\section*{Stokes shift, width and zero-phonon weight of self-trapped exciton emission}

\textbf{Question.} I am modelling exciton luminescence from insulator layers of CaF$_2$ and BaF$_2$ at 300~K. The layers are taken as thick enough for bulk dielectric constants to apply. I describe the self-trapped exciton by two parabolas of equal frequency, one for the ground state and one, displaced, for the exciton. How do the displacement and the phonon energy fix the shift between absorption and emission, the width of the emission band and the weight of the zero-phonon line? And can I estimate the displacement from the dielectric constants?

\section*{Answer}

The seven problems below build the result in order, each with its solution.

\textbf{Conventions.} Let $q$ and $p$ be a dimensionless lattice coordinate and its momentum, with $[q,p]=i$. The lattice Hamiltonians in the ground and exciton states are
\begin{equation}
H_g=\frac{\hbar\omega}{2}\,(p^2+q^2),\qquad
H_e=E_0+\frac{\hbar\omega}{2}\,\bigl[p^2+(q-d)^2\bigr].
\end{equation}
The Huang--Rhys factor and the thermal factor are
\begin{equation}
S=\frac{d^2}{2},\qquad C=\coth\frac{\hbar\omega}{2k_BT}.
\end{equation}
The zero-point energies cancel, so $E_0$ is the zero-phonon energy. The premises are:
\begin{itemize}
\item The electronic transition moment does not depend on $q$ (Condon approximation).
\item Before each transition the lattice is in thermal equilibrium in the initial electronic state.
\item The line shapes have unit area. They follow from the absorption coefficient divided by $E$ and from the photon emission rate per unit energy divided by $E^3$, at constant refractive index.
\item $E_{\rm abs}$ and $E_{\rm em}$ are the centroids of these line shapes. $E_{\rm abs}$ refers to the vertical transition into the same localised state that later emits, not to the free-exciton line.
\end{itemize}

\subsection*{Problem 1: the two centroids}
Find $E_{\rm abs}-E_{\rm em}$.

\textbf{Solution.} Let $|m\rangle$ be the eigenstates of $H_g$, with energies $\varepsilon_m$ and thermal probabilities $P_m$. Let $|\nu\rangle$ be those of $H_e$, with energies $E_\nu$. Completeness of the $|\nu\rangle$ gives
\begin{equation}
E_{\rm abs}=\sum_{m,\nu}P_m|\langle\nu|m\rangle|^2(E_\nu-\varepsilon_m)
=\langle H_e-H_g\rangle_g .
\end{equation}
The same step for emission gives $E_{\rm em}=\langle H_e-H_g\rangle_e$, where the average is thermal in $H_e$. The operator in both averages is linear in $q$:
\begin{equation}
H_e-H_g=E_0+S\hbar\omega-\hbar\omega\,d\,q .
\end{equation}
In the ground state $\langle q\rangle_g=0$. In the exciton state $\langle q\rangle_e=d$, and $d^2=2S$. Hence
\begin{equation}
E_{\rm abs}=E_0+S\hbar\omega,\qquad E_{\rm em}=E_0-S\hbar\omega,\qquad
E_{\rm abs}-E_{\rm em}=2S\hbar\omega .
\end{equation}
At fixed $S$ and $\omega$ this shift does not depend on temperature.

\subsection*{Problem 2: the variance}
Find the variance $\sigma^2$ of each band.

\textbf{Solution.} Since $(H_e-\varepsilon_m)|m\rangle=(H_e-H_g)|m\rangle$, the second moment of the absorption band is the squared norm of this vector, averaged over $P_m$:
\begin{equation}
\sum_{m,\nu}P_m|\langle\nu|m\rangle|^2(E_\nu-\varepsilon_m)^2=\langle(H_e-H_g)^2\rangle_g .
\end{equation}
Subtracting the squared mean leaves $(\hbar\omega d)^2\langle q^2\rangle_g$. A thermal oscillator has $\langle q^2\rangle_g=C/2$, so
\begin{equation}
\sigma^2=(\hbar\omega)^2\,S\,C .
\end{equation}
For emission the fluctuation is taken about $d$, and $\langle(q-d)^2\rangle_e=C/2$. Both bands therefore have the same variance.

\subsection*{Problem 3: the individual phonon lines}
Let $W_p$ be the weight of the absorption line at $E_0+p\hbar\omega$. Find $W_p$ and, in closed form, $W_0$.

\textbf{Solution.} Put $a=(q+ip)/\sqrt2$ with $p$ the momentum, $N=a^\dagger a$ and $D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a)$. The operator $D(\sqrt S)$ shifts $q$ by $d$, so the phonon number in the exciton state is $N_e=D(\sqrt S)\,N\,D(-\sqrt S)$. With $\rho$ the thermal state of $H_g$, define
\begin{equation}
G(\theta)=\sum_pW_pe^{ip\theta}={\rm Tr}\bigl[\rho\,e^{i\theta N_e}e^{-i\theta N}\bigr]
={\rm Tr}\bigl[\rho\,D(\sqrt S)\,D(-\sqrt S\,e^{i\theta})\bigr].
\end{equation}
Two displacements combine as $D(\alpha)D(\beta)=e^{(\alpha\beta^*-\alpha^*\beta)/2}D(\alpha+\beta)$, which here produces the phase factor $e^{iS\sin\theta}$. The thermal average is $\langle D(\gamma)\rangle=e^{-|\gamma|^2C/2}$, with $|\gamma|^2=2S(1-\cos\theta)$. Therefore
\begin{equation}
G(\theta)=\exp\bigl[iS\sin\theta-SC(1-\cos\theta)\bigr].
\end{equation}
Fourier inversion gives the weights:
\begin{equation}
W_p=\frac1\pi\int_0^\pi e^{-SC(1-\cos\theta)}\cos(p\theta-S\sin\theta)\,d\theta .
\end{equation}
For $p=0$ the integral is a modified Bessel function whose argument is $S\sqrt{C^2-1}$:
\begin{equation}
W_0=e^{-SC}\,I_0\!\left(\frac{S}{\sinh(\hbar\omega/2k_BT)}\right).
\end{equation}
Emission exchanges the roles of the two parabolas. Its lines lie at $E_0-p\hbar\omega$ with the same $W_p$, so the emission band is the mirror image of the absorption band about $E_0$.

\subsection*{Problem 4: the sharp line in a crystal}
Let $S$ be shared equally by $M$ independent modes. Find the total weight of the transitions that leave every phonon number unchanged, for $M\to\infty$.

\textbf{Solution.} If all modes have the frequency $\omega$, their functions $G$ multiply and the exponents add. The results of Problems 1--3 then hold with $S$ as the sum over modes. The weight with every phonon number unchanged is a product of $M$ single-mode factors:
\begin{equation}
Z=\lim_{M\to\infty}\left[e^{-SC/M}\,I_0\!\left(\frac{S}{M\sinh(\hbar\omega/2k_BT)}\right)\right]^M=e^{-SC}.
\end{equation}
The Bessel factors drop out because $I_0(z)=1+z^2/4+\dots$, so that their combined logarithm falls as $1/M$.

The difference between $W_0$ and $Z$ comes from transitions that remove one or more quanta from some modes and add the same total number to others. With equal frequencies these land on $E_0$ and count in $W_0$. If the frequencies are spread continuously over a narrow interval about $\omega$, they land beside $E_0$ and belong to the sideband. The sharp zero-phonon line then has the weight $Z=e^{-SC}$.

\subsection*{Problem 5: the Gaussian limit}
Find the band shape and its full width at half maximum for $S\gg1$.

\textbf{Solution.} Measure $p$ from its mean $S$ in units of its standard deviation $\sqrt{SC}$, and let $t$ be the Fourier variable of this scaled quantity. With $v=t/\sqrt{SC}$, the logarithm of its characteristic function is
\begin{equation}
-SC(1-\cos v)+iS(\sin v-v)\;\longrightarrow\;-\frac{t^2}{2}\qquad(S\to\infty,\ T\ \text{fixed}).
\end{equation}
By L\'evy's continuity theorem the scaled distribution tends to a normal one. The band, smoothed over the phonon spacing, becomes a Gaussian of standard deviation $\sigma$. A Gaussian falls to half its maximum at $\pm\sigma\sqrt{2\ln2}$, so
\begin{equation}
\Delta_{\rm FWHM}=2\sqrt{2\ln2}\;\hbar\omega\sqrt{S\,C},\qquad 2\sqrt{2\ln2}=2.355\ldots
\end{equation}
The cubic term of the expansion gives the skewness of $p$, which is $1/(\sqrt S\,C^{3/2})$.

\subsection*{Problem 6: $S$ from dielectric constants}
Model the exciton by a hole and an electron with concentric Gaussian densities proportional to $e^{-r^2/a_h^2}$ and $e^{-r^2/a_e^2}$. Find $S$ for an isotropic linear dielectric with high-frequency constant $\varepsilon_\infty$ and static constant $\varepsilon_s$. The densities stay fixed while the ions move.

\textbf{Solution.} The Fourier transform of the total charge density is $e(e^{-k^2a_h^2/4}-e^{-k^2a_e^2/4})$. Its electrostatic energy in vacuum is
\begin{equation}
U=\frac{e^2}{4\pi^2\epsilon_0}\int_0^\infty\!\left(e^{-k^2a_h^2/4}-e^{-k^2a_e^2/4}\right)^2dk .
\end{equation}
The three Gaussian integrals give
\begin{equation}
U=\frac{e^2}{4\pi^{3/2}\epsilon_0}\left[\frac{1}{\sqrt2}\left(\frac1{a_h}+\frac1{a_e}\right)-\frac{2}{\sqrt{a_h^2+a_e^2}}\right].
\end{equation}
This vanishes for $a_h=a_e$, where the two densities cancel everywhere. In the dielectric the energy is $U/\varepsilon_\infty$ while the ions are clamped and $U/\varepsilon_s$ once they have relaxed. On the exciton parabola the same relaxation leads from $q=0$ to $q=d$ and releases $S\hbar\omega$. Equating the two energies gives
\begin{equation}
S\hbar\omega=U\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).
\end{equation}

\subsection*{Problem 7: CaF$_2$ and BaF$_2$}
Evaluate the shift, the width and the zero-phonon weight at 300~K.

\textbf{Solution.} The compiled static constants are 6.799 for CaF$_2$ and 7.359 for BaF$_2$ (Andeen 1971, 300~K). The compiled high-frequency constants are 2.045 and 2.16 (Kaiser 1962, room temperature). Three parameters are assumed, with the same values for both crystals: $a_h=1.0$~\AA, $a_e=3.0$~\AA{} and an effective phonon energy $\hbar\omega=40$~meV. The dielectric constants are assumed to apply down to these lengths, and the phonon frequencies to be spread continuously over a narrow interval about $\omega$.

These inputs give $U=2.52$~eV and $C=1.54$. The remaining results are
\begin{equation}
\begin{array}{lcc}
 & \text{CaF}_2\ \text{model} & \text{BaF}_2\ \text{model}\\ \hline
1/\varepsilon_\infty-1/\varepsilon_s & 0.342 & 0.327\\
S\hbar\omega\ \text{(eV)} & 0.862 & 0.825\\
S & 21.6 & 20.6\\
E_{\rm abs}-E_{\rm em}\ \text{(eV)} & 1.72 & 1.65\\
\Delta_{\rm FWHM}\ \text{(eV)} & 0.543 & 0.531\\
\log_{10}Z & -14.4 & -13.8
\end{array}
\end{equation}

The Gaussian width can be checked against the phonon lines themselves. For the CaF$_2$ model, continue the integral for $W_p$ to real $p$ and average its values at half the FWHM above and below $p=S$. This average is 0.499 of the value at $p=S$, while a Gaussian gives $1/2$. The skewness is 0.113.

With $U$ and $\hbar\omega$ equal in the two models, the shifts are in the ratio of the factors $1/\varepsilon_\infty-1/\varepsilon_s$. The BaF$_2$ shift is therefore smaller by 4.34 percent. The width follows the square root of the same ratio, so it differs by a smaller fraction, 2.19 percent. If $S$ and $\hbar\omega$ are kept fixed and $T\to0$, then $C\to1$: the CaF$_2$ width falls to 0.437~eV, while the shift stays at 1.72~eV.

In both models the sharp line carries less than a billionth of the emission line shape. The luminescence is then a broad band centred $S\hbar\omega$ below $E_0$, and its distance from the vertical absorption band is $2S\hbar\omega$.

The shift $E_{\rm abs}-E_{\rm em}$ and the Gaussian width $\Delta_{\rm FWHM}$ are plotted against $S$ for $\hbar\omega=40$~meV, the width at 300~K and at 10~K. The shift grows in proportion to $S$ and the width only as $\sqrt S$, so the two bands move apart faster than they broaden. Cooling lowers the width at every $S$, while the shift at fixed $S$ is the same at both temperatures.

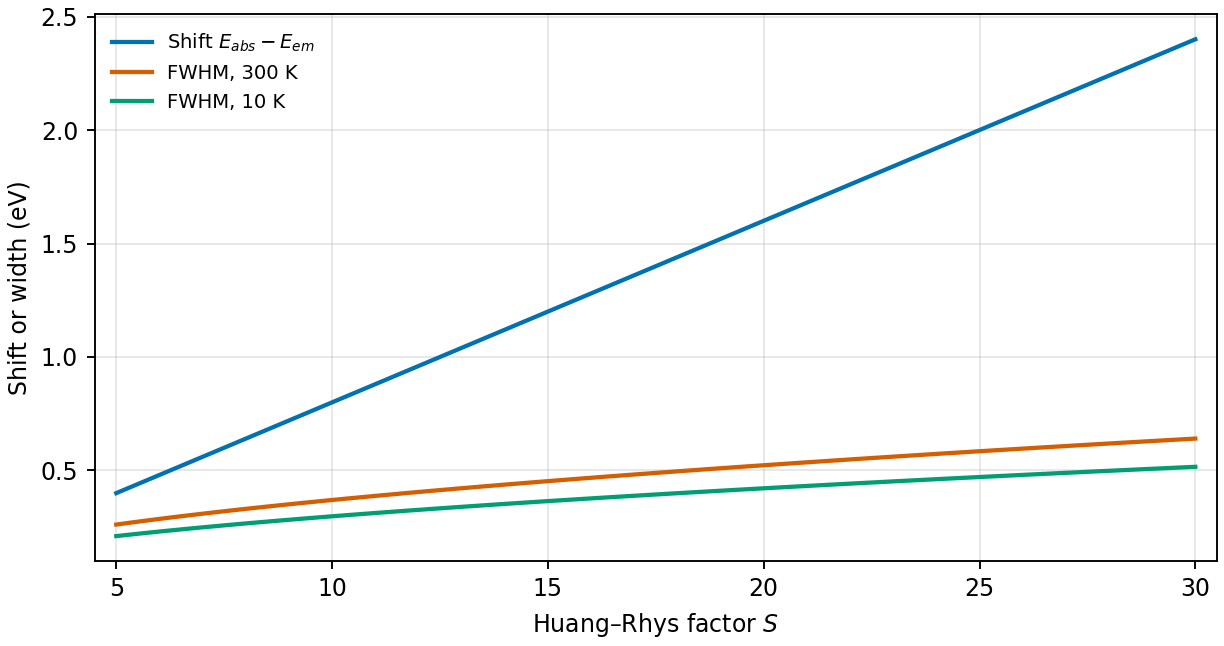

